LOSS OF AXIAL STIFFNESS OF A DEFLECTED GUIDED BEAM

A beam is clamped at one end. The other end is guided: it keeps zero slope and is held at a lateral displacement y. For small axial loads its axial compliance is

1/k = L/(EA) + y²L/(700 EI).

The first term is stretching. The second comes from the bent shape, which straightens under tension. The derivation follows, then the displacement at which k is halved, and a silicon-germanium suspension beam as illustration.

1. PREMISES AND CONVENTIONS

• The beam is straight and stress-free at y = 0. It has length L, cross-section area A, second moment of area I and Young's modulus E along its axis, all uniform.
• x runs from the clamp (x = 0) to the guided end (x = L). The axial displacement is a(x), the lateral displacement v(x). A prime on a or v means d/dx.
• Slopes are small, v′² ≪ 1. The centre-line strain is ε = a′ + ½v′² and the curvature is v″.
• The material is linear elastic. Cross-sections stay plane and normal to the centre line, so shear deformation is left out.
• The end conditions are a(0) = 0, v(0) = v′(0) = 0, v(L) = y, v′(L) = 0.
• An axial force P acts on the guided end, positive in tension. The end is free to move axially, and its axial displacement is u = a(L), positive away from the clamp.
• The axial stiffness is k = ∂P/∂u at fixed y, taken at P = 0.

2. EQUILIBRIUM

The potential energy at imposed y is

Π = ∫₀ᴸ [½EA(a′ + ½v′²)² + ½EI v″²] dx − P a(L).

Let N = EAε be the axial force in the beam.

Variation of a: ∫₀ᴸ N δa′ dx − P δa(L) = 0. Integration by parts gives N′ = 0 inside the beam and N(L) = P. Hence N = P everywhere.

Variation of v: ∫₀ᴸ (P v′ δv′ + EI v″ δv″) dx = 0, where δv and δv′ vanish at both ends. Integration by parts, once in the first term and twice in the second, gives

EI v″″ − P v″ = 0.   (1)

The lateral force F that holds the end at y is the coefficient of δv(L) when that variation is released. It is F = P v′(L) − EI v‴(L). Since v′(L) = 0,

F = −EI v‴(L).   (2)

The axial displacement follows from N = P, which reads a′ = P/(EA) − ½v′². Integration over the length gives

u = PL/(EA) − ½ ∫₀ᴸ v′² dx.   (3)

The last term is the shortening caused by the bent shape. It depends on P because v depends on P through (1).

3. SCALED PROBLEM

Set ξ = x/L, v = yφ(ξ) and p = PL²/(EI). From here on a prime on φ means d/dξ. Equation (1) becomes

φ″″ = pφ″,  φ(0) = φ′(0) = φ′(1) = 0,  φ(1) = 1.   (4)

The shape φ depends on p but not on y. With

J(p) = ∫₀¹ φ′² dξ

equation (3) becomes

u = PL/(EA) − (y²/2L) J(p).   (5)

Since dp/dP = L²/(EI), differentiation at fixed y gives

∂u/∂P = L/(EA) − (y²L/2EI) dJ/dp.   (6)

What remains is dJ/dp at p = 0.

4. SHAPE TO FIRST ORDER IN THE LOAD

At p = 0 the homogeneous problem φ″″ = 0 with zero end values and zero end slopes has the solution φ = 0 alone. The fourth-derivative operator is therefore invertible under these conditions, and the term pφ″ can be treated by iteration. The resulting series converges for sufficiently small |p|:

φ = φ₀ + pφ₁ + p²φ₂ + …

φ₀ carries the unit end displacement. All later terms have zero value and zero slope at both ends.

Order p⁰: φ₀″″ = 0, so φ₀ is a cubic. The end conditions give

φ₀ = 3ξ² − 2ξ³,  φ₀′ = 6ξ(1−ξ),  φ₀″ = 6 − 12ξ.

Order p¹: φ₁″″ = φ₀″ = 6 − 12ξ. Four integrations with φ₁(0) = φ₁′(0) = 0 give

φ₁ = ξ⁴/4 − ξ⁵/10 + αξ³ + βξ².

The conditions at ξ = 1 are

α + β = −3/20,
3α + 2β = −1/2.

Their solution is α = −1/5, β = 1/20. Hence

φ₁ = ξ²/20 − ξ³/5 + ξ⁴/4 − ξ⁵/10 = ξ²(1−ξ)²(1−2ξ)/20.

φ₁ is positive in the first half of the beam and negative in the second. Tension thus moves both halves toward the straight chord φ = ξ, since φ₀ lies below the chord in the first half and above it in the second.

With the abbreviation q = ξ(1−ξ) both slopes are polynomials in q:

φ₀′ = 6q,  φ₁′ = q(1 − 5q)/10.

5. THE INTEGRALS

The beta integral ∫₀¹ qⁿ dξ = (n!)²/(2n+1)! gives

∫q² dξ = 1/30,  ∫q³ dξ = 1/140,  ∫q⁴ dξ = 1/630.

Write J = J₀ + pJ₁ + p²J₂ + …

Zeroth coefficient:

J₀ = ∫φ₀′² dξ = 36/30 = 6/5.

First coefficient:

J₁ = 2∫φ₀′φ₁′ dξ = (6/5)∫(q² − 5q³) dξ = (6/5)(1/30 − 1/28) = (6/5)(−1/420) = −1/350.

The negative sign follows without the numbers as well. Integration by parts and φ₀″ = φ₁″″ give

∫φ₀′φ₁′ dξ = −∫φ₀″φ₁ dξ = −∫φ₁″″φ₁ dξ = −∫φ₁″² dξ < 0.

Second coefficient: this one sets the meaning of a small load. By definition

J₂ = ∫φ₁′² dξ + 2∫φ₀′φ₂′ dξ.

The function φ₂ obeys φ₂″″ = φ₁″. All boundary terms vanish in

∫φ₀′φ₂′ dξ = −∫φ₀″φ₂ dξ = −∫φ₁″″φ₂ dξ = −∫φ₁φ₂″″ dξ = −∫φ₁φ₁″ dξ = ∫φ₁′² dξ.

Therefore φ₂ itself is not needed, and

J₂ = 3∫φ₁′² dξ = (3/100)∫(q² − 10q³ + 25q⁴) dξ = (3/100)(1/30 − 1/14 + 5/126) = (3/100)(1/630) = 1/(60·350).

Together:

J(p) = 6/5 − (p/350)(1 − p/60) + O(p³).   (7)

6. RESULT

Insertion of (7) in (5) gives the axial displacement

u = −3y²/(5L) + PL/(EA) + (y²L/(700 EI)) P (1 − p/60 + O(p²)).   (8)

The first term is the shift of the unloaded end toward the clamp. It is a displacement, not a compliance, because it is independent of P.

Insertion of (7) in (6) gives the tangent compliance at load P

∂u/∂P = L/(EA) + (y²L/(700 EI)) (1 − p/30 + O(p²)).   (9)

A small load therefore means |p| ≪ 30. At P = 0

1/k = L/(EA) + y²L/(700 EI).   (10)

Let k₀ = EA/L be the stiffness of the straight beam and r = √(I/A) the radius of gyration. Then

k/k₀ = 1/(1 + y²/(700 r²)).   (11)

The stiffness is halved where the two compliances are equal:

y½ = √(700 I/A) = √700 r.   (12)

For a rectangular section let w be the width along the direction of y and h the other side. Then A = wh, I = hw³/12 and r² = w²/12, so that

y½ = √(175/3) w = 7.64 w.

Length, modulus and h cancel. Within the stated premises the halving displacement is set by w alone.

Two consequences of (11):

• To retain a fraction g of k₀, the displacement may reach y½√(1/g − 1). For g = 9/10 this is y½/3.
• For y ≫ y½ the stiffness tends to 700 EI/(Ly²). The area A drops out, because bending then supplies nearly all the compliance.

7. CHECK BY RECIPROCITY

Let Π*(y, P) be the potential energy at equilibrium. Because Π is stationary, its derivatives come from the explicit dependence on P and from the imposed displacement alone:

∂Π*/∂y = F,  ∂Π*/∂P = −u.

Equality of the mixed derivatives gives ∂F/∂P = −∂u/∂y.

By (2), F = (EI y/L³)κ(p) with κ = −φ‴(1). The left side is then (y/L) dκ/dp. By (5) the right side is (y/L) J. Hence

dκ/dp = J(p).

At p = 0, κ = −φ₀‴(1) = 12. Integration of (7) gives

κ = 12 + 6p/5 − p²/700 + O(p³).   (13)

The linear term can be verified directly. From φ₁‴ = −6/5 + 6ξ − 6ξ² follows −φ₁‴(1) = 6/5, as required. The coefficient 1/700 of the axial compliance thus reappears, with a minus sign, as the coefficient of the quadratic term in the scaled lateral stiffness κ.

8. CLOSED FORM FOR FINITE TENSION

For p = λ² > 0 equation (4) can be solved without a series. Let η = ξ − ½. The general slope is a constant plus multiples of cosh λη and sinh λη. Zero slope at η = ±½ removes the sinh term and leaves

φ′ = C [1 − cosh(λη)/cosh(λ/2)].

With t = tanh(λ/2)/(λ/2), the condition ∫φ′ dξ = 1 gives C = 1/(1 − t).

For the square, two integrals are needed:

∫cosh(λη) dη / cosh(λ/2) = t,
∫cosh²(λη) dη / cosh²(λ/2) = ½(1 − pt²/4) + t/2.

The second uses ∫cosh²(λη) dη = ½ + sinh λ/(2λ) and 1/cosh²(λ/2) = 1 − pt²/4. Both integrals run from −½ to ½. Therefore

J = C²[1 − 2t + ½ − pt²/8 + t/2] = [12(1 − t) − pt²]/[8(1 − t)²].   (14)

The lateral force follows from φ‴(1) = −Cλ², so κ = p/(1 − t). Equation (14) inserted in (5) gives u for any tension within the premises of section 1.

9. HELD DISPLACEMENT VERSUS HELD FORCE

Result (10) requires that y is held. Suppose instead that the lateral force F is held while P changes. Then y responds, and the axial compliance gains a term:

(∂u/∂P)_F = (∂u/∂P)_y + (∂u/∂y)_P (∂y/∂P)_F.

At P = 0, equation (5) gives (∂u/∂y)_P = −6y/(5L).

At fixed F the product yκ is constant. With (13),

(∂y/∂P)_F = −y (6/5)/12 · L²/(EI) = −yL²/(10 EI).

The added term is +3y²L/(25 EI). The sum with 1/700 is 3/25 + 1/700 = 17/140, so

1/k_F = L/(EA) + 17y²L/(140 EI).   (15)

The bending term is 85 times that of (10). A tension that pulls the end outward also pulls it back toward y = 0, and this lateral return lengthens the projection of the beam. A latch that fixes y suppresses the return.

10. ILLUSTRATION: SILICON-GERMANIUM TUNING CAPACITOR SUSPENSION

Consider one suspension beam of a tuning capacitor. The movable electrode is set to a lateral position y and held there by a latch that fixes y but leaves the axial direction free. The guided end does not rotate.

Data of the exercise:
• length L = 300 µm
• width along the travel w = 2 µm
• film thickness h = 4 µm
• travel y = 10 µm
• germanium fraction 0.6
• axial side load P = 2 × 10⁻⁶ N, in tension

Elastic model: the beam is taken as a single crystal with its axis along a cube edge. Its elastic constants are assumed to vary linearly with composition between those of silicon and germanium. The compiled values are C11 = 165.64 GPa and C12 = 63.94 GPa for silicon (Oses 2018), and C11 = 129 GPa and C12 = 48 GPa for germanium (Råsander 2015). The results below are those of this model.

Interpolation gives C11 = 144 GPa and C12 = 54.4 GPa.

Young's modulus along the cube edge: let e₁ be the axial and e₂ the transverse normal strain. The sides are free of stress, so C12 e₁ + (C11 + C12)e₂ = 0. The axial stress is C11 e₁ + 2C12 e₂. Elimination of e₂ gives

E = (C11 − C12)(C11 + 2C12)/(C11 + C12) = 114 GPa.

Straight beam:

k₀ = Ewh/L = 3030 N/m.

Deflected and latched beam, by (11) with r² = w²/12:

k = k₀/(1 + 12y²/(700 w²)) = 2120 N/m.

This is 70 percent of k₀. Half of k₀ is reached at

y½ = √(175/3) w = 15.3 µm.

Peak slope: φ₀′ has its maximum 3/2 at mid-length, so the peak slope is 3y/(2L). It is 0.0500 at the set travel and 0.0764 at y½. Both lie below 1/10, in line with the small-slope premise.

Shift on setting the travel: the unloaded end moves toward the clamp by 3y²/(5L) = 0.200 µm.

Response to the side load: the load parameter is p = PL²/(EI) = 0.593, which is small against 30. The linear estimate of the additional axial displacement is

P/k = 0.942 nm,

against P/k₀ = 0.659 nm for the straight beam. The closed form (14) gives 0.939 nm for the deflected beam, which agrees with the linear estimate within 1 percent.

Without the latch, under a constant lateral force that produces the same y at P = 0, equation (15) gives

k_F = k₀/(1 + 51y²/(35 w²)) = 81.1 N/m.

At this travel the latched beam thus keeps 70 percent of its straight axial stiffness, while the beam under constant lateral force keeps 2.67 percent.

The axial stiffness at P = 0, divided by k₀, is plotted against the lateral displacement y for the latched beam and for the beam under constant lateral force, with the width fixed at w = 2 µm. The latched beam falls to half of k₀ only at y½ = 15.3 µm, whereas the beam under constant lateral force reaches this level already at 1.66 µm.

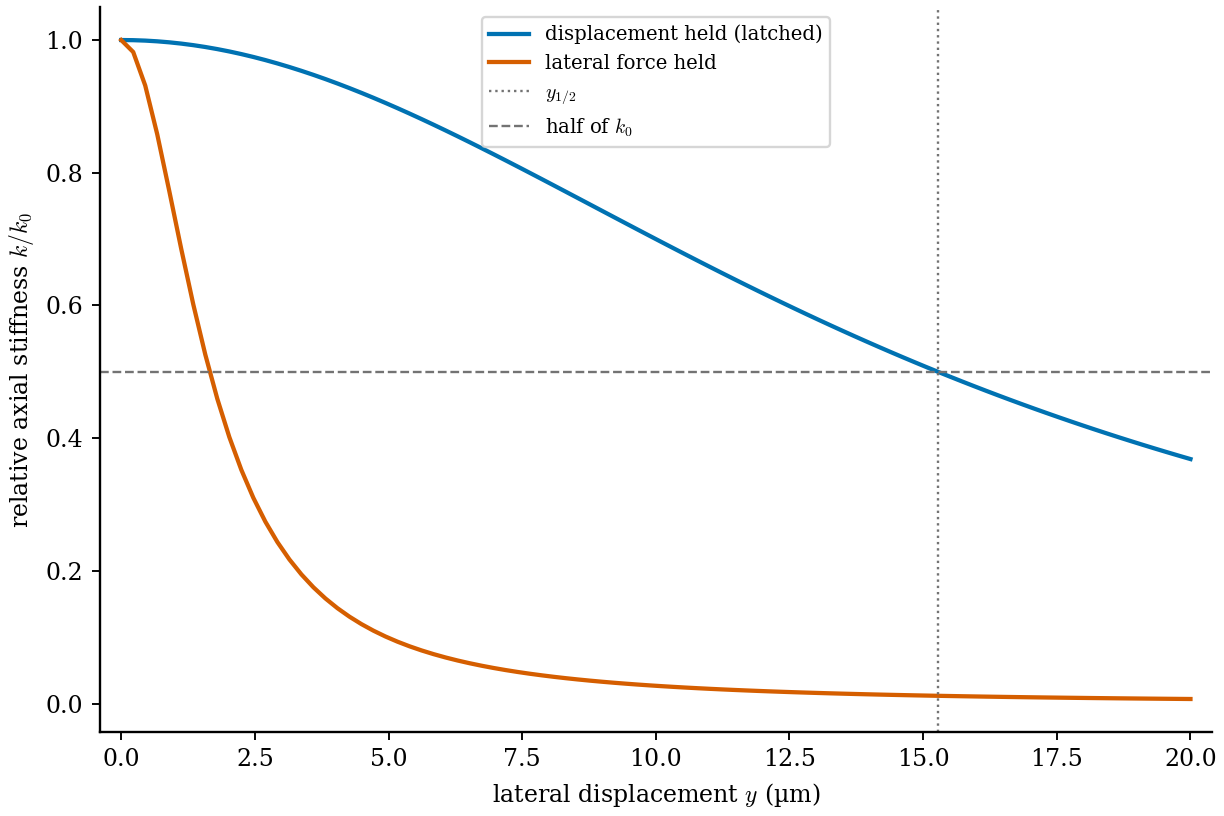

